# Polchinski flow, its sharp-shell logarithm, and the hierarchical model

## Premises and conventions

I work first with finitely many real field variables $\phi_i$, so that every derivative below is an ordinary partial derivative. Repeated indices are summed.

- $\mathbb E_C$ is the average over a centred Gaussian field with covariance $C_{ij}=\mathbb E_C[\phi_i\phi_j]$. $C$ is symmetric and positive semidefinite.
- $C=C_\Lambda$ depends differentiably on a cutoff $\Lambda$, and $\dot C=dC/d\Lambda$.
- $S_\Lambda[\phi]$ is the interaction. It leaves out the Gaussian weight, which sits in $\mathbb E_C$. The partition function is
$$Z=\mathbb E_{C_\Lambda}\!\left[e^{-S_\Lambda[\phi]}\right].$$
- $e^{-S}$ is a superposition of exponentials $e^{k\cdot\phi}$, with real or imaginary $k$, that converges well enough for averages and derivatives to be taken term by term.

The question is how $S_\Lambda$ has to change with $\Lambda$ so that $Z$ stays fixed.

## 1. The flow of the full interaction

For a single exponential, $\mathbb E_C[e^{k\cdot\phi}]=e^{\frac12 k_iC_{ij}k_j}$. Differentiating in $\Lambda$ brings down $\tfrac12 k_i\dot C_{ij}k_j$, and $k_ik_je^{k\cdot\phi}=\partial_i\partial_je^{k\cdot\phi}$. By superposition, for a function $f$ that does not itself depend on $\Lambda$,
$$\frac{d}{d\Lambda}\mathbb E_C[f]=\tfrac12\dot C_{ij}\,\mathbb E_C[\partial_i\partial_jf].$$

Now I put $f=e^{-S_\Lambda}$, which adds the explicit derivative:
$$\frac{dZ}{d\Lambda}=\mathbb E_C\!\left[\partial_\Lambda e^{-S}+\tfrac12\dot C_{ij}\,\partial_i\partial_je^{-S}\right].$$

It is sufficient for $dZ/d\Lambda=0$ that the bracket vanishes at each $\phi$. I take this as the definition of the flow:
$$\partial_\Lambda e^{-S}=-\tfrac12\dot C_{ij}\,\partial_i\partial_je^{-S}.$$

This is a heat equation for $e^{-S}$, with diffusion running towards smaller $\Lambda$ when $\dot C$ is positive semidefinite. The same choice keeps $\mathbb E_C[e^{-S(\phi+h)}]$ fixed for every constant shift $h$, because the equation has no explicit dependence on $\phi$.

To get the equation for $S$, I use
$$\partial_i\partial_je^{-S}=\left(\partial_iS\,\partial_jS-\partial_i\partial_jS\right)e^{-S},\qquad \partial_\Lambda e^{-S}=-(\partial_\Lambda S)\,e^{-S},$$
and divide by $-e^{-S}$:
$$\boxed{\;\frac{\partial S}{\partial\Lambda}=\tfrac12\,\dot C_{ij}\left[\partial_iS\,\partial_jS-\partial_i\partial_jS\right]\;}$$

This is the Polchinski equation. In continuum notation it reads
$$\frac{\partial S}{\partial\Lambda}=\frac12\int d^dx\,d^dy\;\dot C(x-y)\left[\frac{\delta S}{\delta\phi(x)}\frac{\delta S}{\delta\phi(y)}-\frac{\delta^2S}{\delta\phi(x)\,\delta\phi(y)}\right].$$

The heat equation also has an integrated form. For $\Lambda'<\Lambda$ with $D=C_\Lambda-C_{\Lambda'}$ positive semidefinite,
$$e^{-S_{\Lambda'}[\phi]}=\mathbb E_D\!\left[e^{-S_\Lambda[\phi+\zeta]}\right],$$
where $\zeta$ is the field averaged over. It solves the flow because $dD/d\Lambda'=-\dot C_{\Lambda'}$, and it reduces to the initial value at $\Lambda'=\Lambda$. Lowering the cutoff therefore means averaging over the removed part of the field.

## 2. A quadratic action and the logarithm

Before I treat a shell, I need the flow of one mode $\chi$ whose covariance is lowered from $c$ to $0$. I write the remaining covariance as $(1-s)c$, with $0\le s\le1$. Its derivative in $s$ is $-c$, so
$$\partial_sS=\tfrac c2\left[S''-(S')^2\right].$$

Insert $S=E(s)+\tfrac12u(s)\chi^2$ and compare powers of $\chi$:
$$\frac{dE}{ds}=\frac{cu}{2},\qquad \frac{du}{ds}=-cu^2 .$$

With $u(0)=u_0$ and $1+cu_0>0$, the second equation gives
$$u(s)=\frac{u_0}{1+s\,c\,u_0}.$$
The first then gives
$$E(1)-E(0)=\int_0^1\frac{c\,u_0}{2(1+s\,c\,u_0)}\,ds=\tfrac12\ln(1+cu_0).$$

The term $-\delta^2S$ supplies the first power of $u$, and the term $(\delta S)^2$ changes $u$ during the removal. Both are needed for the logarithm. Holding $u$ at $u_0$ would leave $\tfrac12cu_0$.

## 3. The sharp shell

Here I add premises. The field lives in a box of volume $\Omega$ in $d$ dimensions, with
$$\phi(x)=\Omega^{-1/2}\sum_p\phi_pe^{ip\cdot x},\qquad \langle\phi_p\phi_{-p}\rangle=\frac1{p^2}\quad(0<|p|<\Lambda).$$
The covariance vanishes for $|p|>\Lambda$. At scale $\Lambda$ the interaction is a smooth local potential, $S=\int d^dx\,V_\Lambda(\phi)$. I remove the modes $\chi$ with $\Lambda-\delta\Lambda<|p|<\Lambda$ and evaluate the result on a uniform background $\phi$ with $\Lambda^2+V''(\phi)>0$.

**Expansion.** Since $\chi$ has no zero-momentum part, $\int\chi\,d^dx=0$ and the linear term drops out:
$$\int V(\phi+\chi)\,d^dx=\Omega V(\phi)+\tfrac12V''(\phi)\sum_a\chi_a^2+\mathcal R.$$
The $\chi_a$ are the real modes $\sqrt2\,\mathrm{Re}\,\phi_p$ and $\sqrt2\,\mathrm{Im}\,\phi_p$, one pair for each pair $\pm p$. Each has variance $1/p^2$. $\mathcal R$ holds the cubic and higher powers.

**Why $\mathcal R$ drops out.** I take $\Omega\to\infty$ first and expand in $\mathcal R$ order by order. A connected diagram with $v\ge1$ vertices, each of degree at least 3, has $I\ge 3v/2$ lines. Its loop number is
$$L=I-v+1\ge\frac v2+1,$$
so $L\ge2$. The loop momenta can be chosen as momenta of lines, and each of them is confined to a shell of volume $O(\delta\Lambda)$. The propagator $1/(p^2+V'')$ is bounded on a thin shell. Each such diagram thus contributes $O(\delta\Lambda^2)$ per volume and does not enter the derivative.

**Counting modes.** The number of real modes in the shell, per volume, is $K_d\Lambda^{d-1}\delta\Lambda$ to first order, where
$$K_d=\frac{2}{(4\pi)^{d/2}\,\Gamma(d/2)}$$
is the area of the unit sphere divided by $(2\pi)^d$. Section 2 applies to each mode with $c=1/\Lambda^2$ and $u_0=V''(\phi)$. Adding the modes gives
$$V_{\Lambda-\delta\Lambda}(\phi)=V_\Lambda(\phi)+\tfrac12K_d\Lambda^{d-1}\delta\Lambda\,\ln\!\left(1+\frac{V_\Lambda''(\phi)}{\Lambda^2}\right)+O(\delta\Lambda^2).$$

Hence
$$-\Lambda\,\partial_\Lambda V=\tfrac12K_d\Lambda^d\ln\!\left(1+\frac{V''}{\Lambda^2}\right).$$

To repeat the step, I project the new action on a local potential again and leave the $p^2$ term unchanged. This projection is the local-potential premise of the sharp-cutoff equation.

**Rescaling.** Let $l=\ln(\Lambda_0/\Lambda)$, $\phi=\Lambda^{(d-2)/2}x$ and $v(x,l)=\Lambda^{-d}V_\Lambda(\Lambda^{(d-2)/2}x)$. Then $\partial_l=-\Lambda\partial_\Lambda$ at fixed $x$. It acts in three places:

- on the prefactor $\Lambda^{-d}$, which gives $d\,v$;
- on the argument, which gives $-\frac{d-2}{2}x\,v'$;
- on the explicit scale dependence of $V_\Lambda$, which gives the logarithm.

Because $V''/\Lambda^2=v''$, where primes on $v$ are derivatives in $x$,
$$\boxed{\;\frac{\partial v}{\partial l}=d\,v-\frac{d-2}{2}\,x\,v'+\frac{K_d}{2}\ln(1+v'')\;}$$

This is the Wegner–Houghton equation in the local-potential projection.

## 4. Dyson's hierarchical model

Take $2^n$ Ising spins $s_x=\pm1$. At level $k=1,\dots,n$ they are grouped into blocks $B$ of $2^k$ spins, each made of two blocks of the level below. Let $M_B=\sum_{x\in B}s_x$ and $M=\sum_xs_x$. In a uniform field $h$, with temperature absorbed in the couplings $J_k>0$,
$$Z(h)=2^{-2^n}\sum_{\{s\}}\exp\!\Big(\tfrac12\sum_kJ_k\sum_{B\in\text{level }k}M_B^2+hM\Big).$$

**Field form.** Give each block an independent Gaussian variable $\zeta_B$ of variance $J_k$, and let $\phi_x$ be the sum of $\zeta_B$ over the blocks that contain $x$. Then $\sum_xs_x\phi_x=\sum_B\zeta_BM_B$, and its exponential averages to $\exp(\frac12\sum_kJ_k\sum_BM_B^2)$. Summing over the spins leaves
$$Z(h)=\mathbb E\Big[\prod_x\cosh(\phi_x+h)\Big],\qquad V_0(\phi)=-\ln\cosh\phi .$$
This is the starting form of section 1, with $S=\sum_xV_0(\phi_x)$.

**Exact local flow.** Suppose levels below $k$ have been removed and the interaction is a sum of $V_{k-1}$ over the blocks of level $k-1$. The remaining field is constant on each block of level $k$, so that block carries $2V_{k-1}(\phi)$. I now lower the variance of its $\zeta_B$ from $J_k$ to $J_k-t$. The Polchinski equation becomes
$$\partial_tU=\tfrac12\left[U''-(U')^2\right],\qquad U(\phi,0)=2V_{k-1}(\phi),\qquad V_k(\phi)=U(\phi,J_k).$$
The new interaction is a sum of $V_k$ over blocks of level $k$. By induction the interaction stays local at each level without any projection, and $Z(h)=e^{-V_n(h)}$.

The fluctuation removed here is one block variable of finite variance, so the thin-shell argument of section 3 does not apply. By section 2, the logarithmic step is exact here if $V_{k-1}$ is quadratic. With $V_k=E_k+\frac12u_k\phi^2$ it reads
$$E_k=2E_{k-1}+\tfrac12\ln(1+2J_ku_{k-1}),\qquad u_k=\frac{2u_{k-1}}{1+2J_ku_{k-1}} .$$
The start $E_0=0$, $u_0=-1$ describes Gaussian spins of unit variance, since their single-site average is $e^{\phi^2/2}$.

## 5. Numbers for eight spins

I take $n=3$ and $J_k=J\,2^{-\alpha(k-1)}$, with assumed dimensionless parameters $J=0.1$ and $\alpha=1.5$.

The heat flow over a variance $J_k$ multiplies $\cosh m\phi$ by $e^{m^2J_k/2}$. Squaring and applying this rule gives, with $A=e^{2J_1}$,
$$e^{-V_1}=\tfrac12(1+A\cosh2\phi),\qquad e^{-V_2}=p_0+p_2\cosh2\phi+p_4\cosh4\phi,$$
$$p_0=\tfrac14\Big(1+\tfrac{A^2}{2}\Big),\quad p_2=\tfrac12Ae^{2J_2},\quad p_4=\tfrac18A^2e^{8J_2}.$$

One more step gives $e^{-V_3}=\sum_mb_m\cosh m\phi$ with $m=0,2,4,6,8$ and
$$b_0=p_0^2+\tfrac12(p_2^2+p_4^2),\quad b_2=(2p_0p_2+p_2p_4)e^{2J_3},\quad b_4=(2p_0p_4+\tfrac12p_2^2)e^{8J_3},$$
$$b_6=p_2p_4e^{18J_3},\quad b_8=\tfrac12p_4^2e^{32J_3}.$$

| $k$ | $J_k$ | $V_k(0)$, Ising, full flow | $E_k$, Gaussian spins, logarithm |
|---|---|---|---|
| 1 | 0.100 | −0.1050 | −0.1116 |
| 2 | 0.0354 | −0.2922 | −0.3204 |
| 3 | 0.0125 | −0.6491 | −0.7232 |

Spin reversal gives $\langle M\rangle=0$ at $h=0$, so
$$\langle M^2\rangle=\frac{d^2\ln Z}{dh^2}\Big|_{h=0}=-V_3''(0)=\frac{\sum_mm^2b_m}{\sum_mb_m}.$$

For the Ising spins this is $\langle M^2\rangle=10.90$, above the value 8 of uncoupled spins. A direct sum over the $2^8$ spin configurations gives 10.90. The logarithmic recursion gives $-u_3=14.32$, which is the result for Gaussian spins with the same couplings and lies 31 percent higher. The full local Polchinski flow thus reproduces the Ising model, while the quadratic closure replaces its spins by Gaussian ones.

The two results for $\langle M^2\rangle$ start together at 8 for uncoupled spins and move apart as $J$ grows, with the Gaussian spins rising faster. The curves show the full flow and the logarithmic recursion for eight spins as functions of $J$, with $\alpha=1.5$ and $h=0$ held fixed.

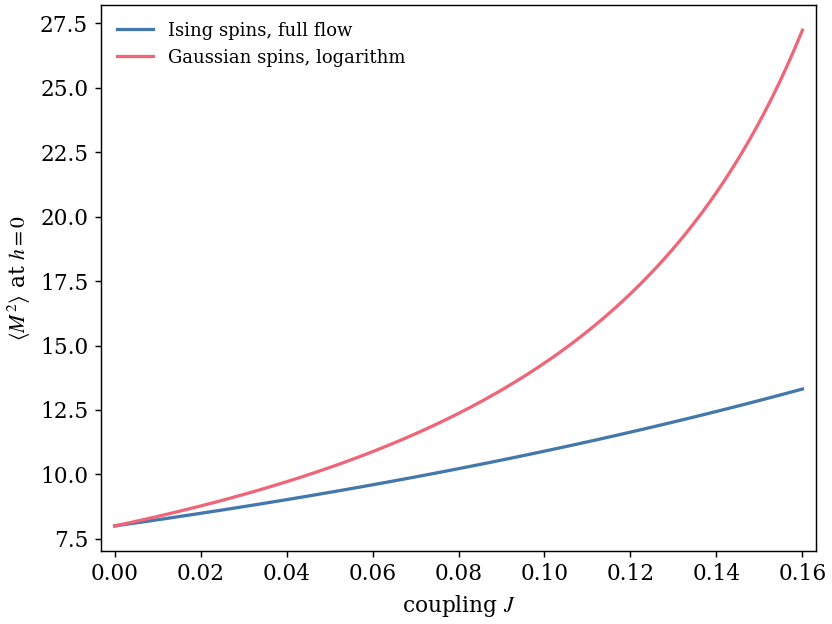

